# Which width of a magnetic wall sets its speed?

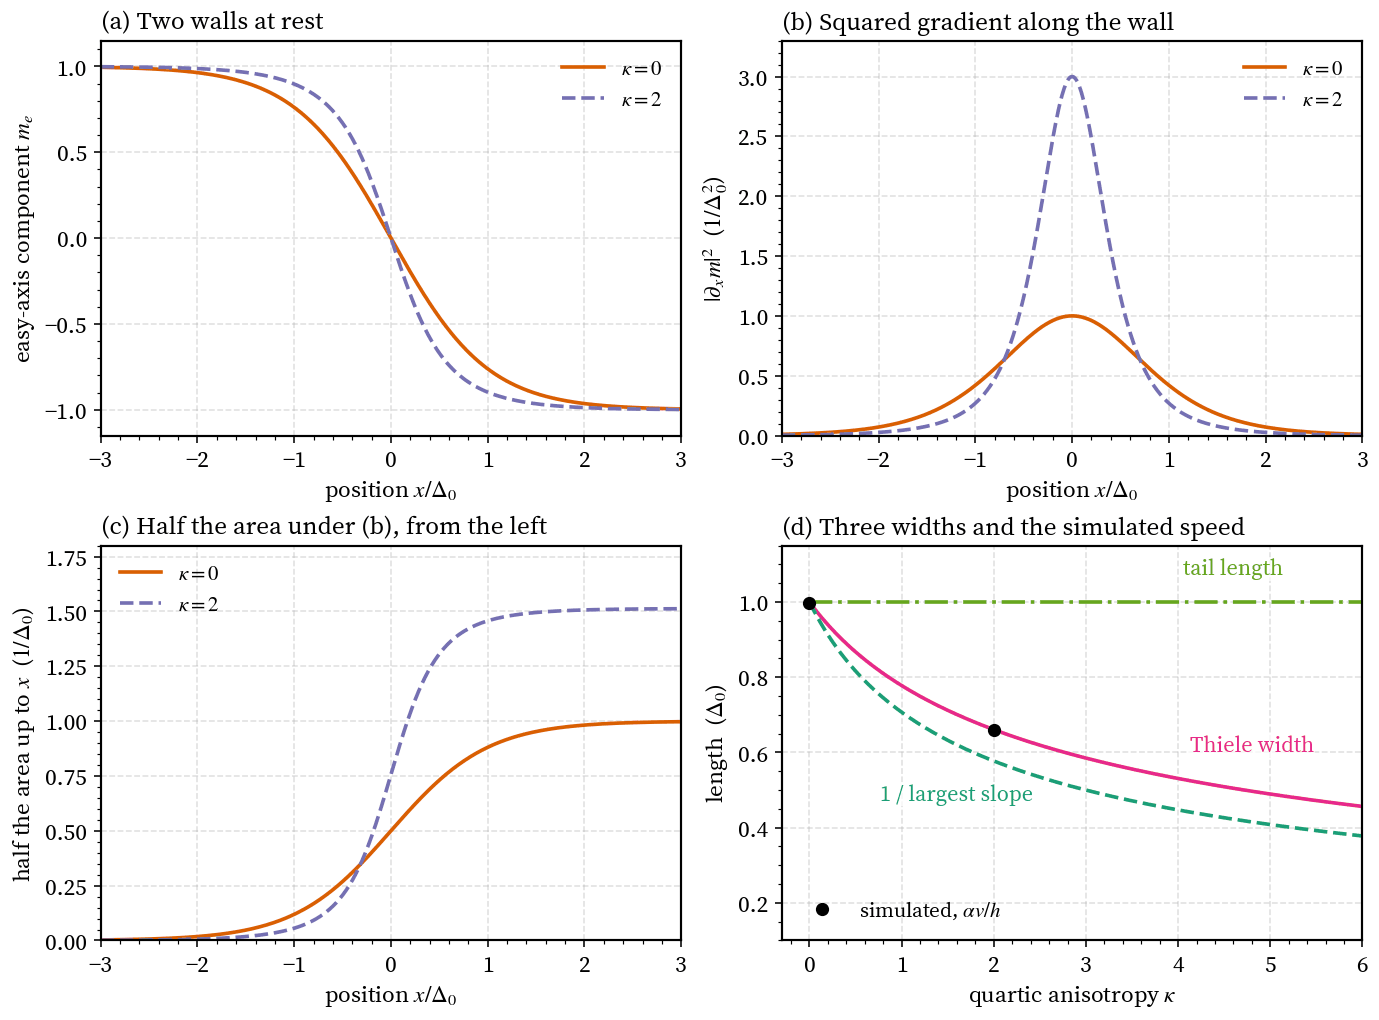

A magnetized strip can hold regions, called domains, that point in opposite directions. Between two of them lies a wall, where the magnetization turns around. A magnetic field makes one domain grow, so the wall moves, and its speed can be used to measure the damping constant $\alpha$. This number says how strongly a material brakes its own magnetization, and so how fast a magnetic device settles after switching. To get $\alpha$ from a speed, however, you need the width of the wall, and a smooth wall has no edges to measure between.

**Panel (a): the shape.** Both curves come from a one-dimensional model and show the magnetization along its preferred axis, passing from $+1$ to $-1$. Lengths are in units of $\Delta_0$, which is set by the material's magnetic stiffness and the strength of its preferred axis. The dashed wall has an extra energy cost, of strength $\kappa$, for pointing away from that axis. It makes the turn in a shorter distance.

**Panel (b): where the braking happens.** When a wall passes at speed $v$, each point of the material must turn its magnetization. The steeper the wall, the faster the turn. The power lost there is proportional to $\alpha v^2$ times the squared gradient drawn here. At the centre of the dashed wall, this loss is three times that of the solid one at the same speed and damping. Outside the two crossings, near $x=\pm0.7\,\Delta_0$, the order is reversed.

**Panel (c): the total.** The whole wall has to be paid for, so the losses must be added up from left to right. Follow each curve to its plateau on the right. The two plateaus differ by much less than the factor of three at the centre, because the dashed peak is tall but narrow.

The plateau height is one over a length, and its reciprocal is called the Thiele width, $\Delta_T$. Energy balance shows why it matters. The field supplies power in proportion to $Bv$, where $B$ is its strength, while damping removes power in proportion to $\alpha v^2/\Delta_T$. In steady motion the two are equal, which gives

$$v=\frac{\gamma\,\Delta_T B}{\alpha},$$

where $\gamma$ is a constant that links field to rate of turning. Taking half the area in (c) accounts for the magnetization changing by 2, from $+1$ to $-1$, as the wall goes by.

**Panel (d): the test.** Three lengths could each claim to be "the width". One is the reciprocal of the largest slope. Another is the tail length, over which the last small tilt dies away inside a domain. It stays constant because the extra energy cost hardly acts on small tilts. The third is $\Delta_T$.

The black dots come from simulations of walls driven by a weak field. They show $\alpha v/h$, where $h$ is the field and all quantities are in the model's natural units, so the result is a length. At $\kappa=0$ the three widths coincide, and the dot cannot choose between them. At $\kappa=2$ it can. Take the reciprocal of the dashed plateau in (c) and compare it with the height of this dot.

Now treat the simulation as an experiment. Its damping was set to $\alpha=0.20$, but suppose you didn't know that and had only the speed, the field and some width. Your answer would be

$$\alpha_{\text{inferred}}=0.20\times\frac{\text{width you used}}{\text{height of the dot}}.$$

With the teal curve at $\kappa=2$, this gives between 0.17 and 0.18. With the tail length it gives about 0.30. The speed was the same in both cases, and only the choice of width changed the answer.

This is the practical use of $\Delta_T$: it counts every part of the wall according to how much it brakes. The steepest point is only one place, and the far tails lose almost nothing, as the flat ends of the curves in (c) show.

The resting shape serves only while the field is too weak to change it. In a stronger field the width of the moving wall is needed, and once the wall no longer keeps a steady shape, the formula doesn't apply. There is a lower limit too. The model strip is perfectly uniform, but in a real one rough edges and defects hold walls back. Someone measuring damping this way should therefore choose a field well above what frees the wall, yet low enough for steady motion, and find out the wall's shape as carefully as its speed.